Epitaxially stabilised α-Sn on InSb: the rigid-substrate assumption

The result under study

A film with a fixed number of Sn atoms per area can take form m, here coherent α-Sn, or form s, here β-Sn. Let h be the thickness the film has as form m. All energies per volume refer to the volume of form m, so both forms are compared at equal amount of Sn.

g_m, g_s: bulk free energies per volume
w_m, w_s: strain energies per volume
G_m, G_s: summed surface and interface energies per area

Form m has the lower total energy if

G_m + h (g_m + w_m) < G_s + h (g_s + w_s).

With ΔG = G_s − G_m > 0 and D = g_m − g_s + w_m − w_s > 0, this holds for h below

h₀ = ΔG / D.

Where the assumption enters

The strain term is written as h·w_m with w_m independent of h. This presumes a rigid substrate, which imposes its full misfit on the film at every thickness. A substrate of finite thickness H stretches and bends, and so takes over part of the misfit.

Premises for the correction: linear elasticity, (001) orientation for film and substrate, a coherent film m, a plate free of outside forces with a deflection small against H, and surface energies that do not depend on strain. Form s is taken as stress-free, so w_s = 0.

Step 1: energy of a strained layer

For equal in-plane strains e and no stress along the normal, a cubic (001) layer has the normal strain −2(C₁₂/C₁₁)e. Its energy per volume is then Y e², with the biaxial modulus

Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

Call the moduli Y_m for the film and Y_b for the substrate, and let q = Y_m/Y_b. If ε is the film strain on a rigid substrate, then w_m = Y_m ε².

Step 2: let the substrate yield

Measure z from the midplane of the substrate. Stretching by e₀ and bending with curvature κ add the strain e₀ + κz everywhere. The elastic energy per area is

U = Y_b ∫ (e₀ + κz)² dz + Y_m ∫ (ε + e₀ + κz)² dz,

with the first integral from −H/2 to H/2 and the second from H/2 to H/2 + h.

For h ≪ H, the terms that fix the leading response are

U ≈ Y_m ε² h + Y_b (H e₀² + H³κ²/12) + 2 Y_m ε h (e₀ + κH/2).

Setting the derivatives with respect to e₀ and κ to zero gives

e₀ = −q ε h/H,  κ = −6 q ε h/H².

Inserted into U, stretching lowers the energy by one unit of Y_m ε² h · q h/H and bending by three. Hence

U = w_m h [1 − 4q h/H + terms of order (h/H)²].

Step 3: corrected maximum thickness

The two forms now have equal energy when

D h − 4q w_m h²/H = ΔG.

Inserting h = h₀ + δh and keeping first order in 1/H gives

δh/h₀ = 4q (w_m/D) (h₀/H).

The correction is positive for ε ≠ 0: a yielding substrate lowers the energy of the strained form and leaves the stress-free form unchanged. If the plate is held flat but can still stretch, κ = 0 and the factor 4 becomes 1.

How large it is for α-Sn on InSb

At 300 K the compiled values for InSb (Ioffe Institute) are C₁₁ = 66.7 GPa and C₁₂ = 36.5 GPa, so Y_b = 63.3 GPa.

The film enters as a model with these assumed parameters:

Y_m = 60 GPa
|ε| = 0.15 %
g_m − g_s = 10⁷ J/m³
ΔG = 0.4 J/m²

They give w_m = 1.35 × 10⁵ J/m³, w_m/D = 0.0133 and h₀ = 39.5 nm.

Case 1, a wafer with H = 0.5 mm and radius 25 mm:
δh/h₀ = 3.99 × 10⁻⁶, or δh = 1.57 × 10⁻⁴ nm.

Case 2, a free InSb membrane with H = 2000 nm and radius 0.05 mm:
δh/h₀ = 9.97 × 10⁻⁴, or δh = 0.0394 nm.

In both cases the edge deflection |κ|r²/2 stays below a tenth of H, in line with the premise of small deflection.

As a check on the expansion, U can be minimised without assuming h ≪ H and the energy balance solved numerically. For the membrane this gives δh/h₀ = 9.55 × 10⁻⁴, against 9.97 × 10⁻⁴ from the first-order formula.

The substrate thickness H is varied in the plot, which shows δh/h₀ from the first-order formula and from the full energy balance, with the InSb moduli and the film model (Y_m = 60 GPa, |ε| = 0.15 %, g_m − g_s = 10⁷ J/m³, ΔG = 0.4 J/m²) held fixed and the plate radius taken small enough for the deflection to stay small against H. Both corrections grow as the substrate gets thinner, but the first-order formula increasingly overestimates the full result.

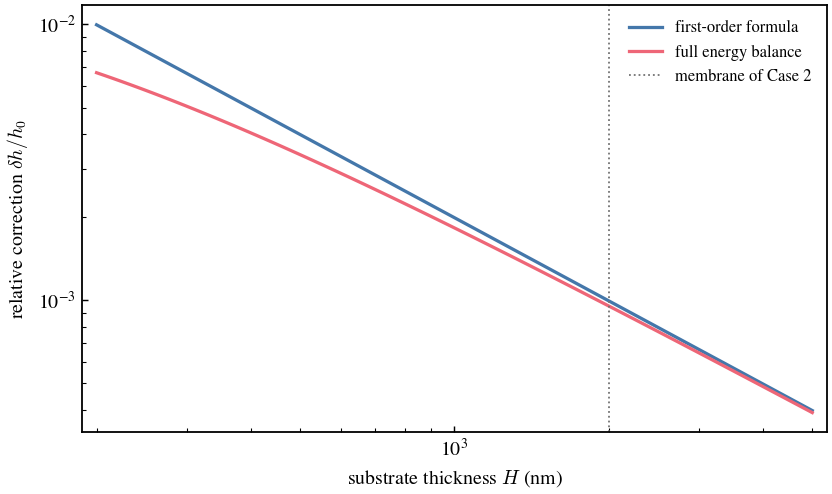

Two factors make the correction small here: the thickness ratio h₀/H and the share w_m/D of strain energy in the driving force. Even without knowing the misfit, g_m > g_s implies w_m/D < 1, so δh/h₀ < 4q h₀/H. For the wafer, with the model's h₀, this bound is 3.00 × 10⁻⁴.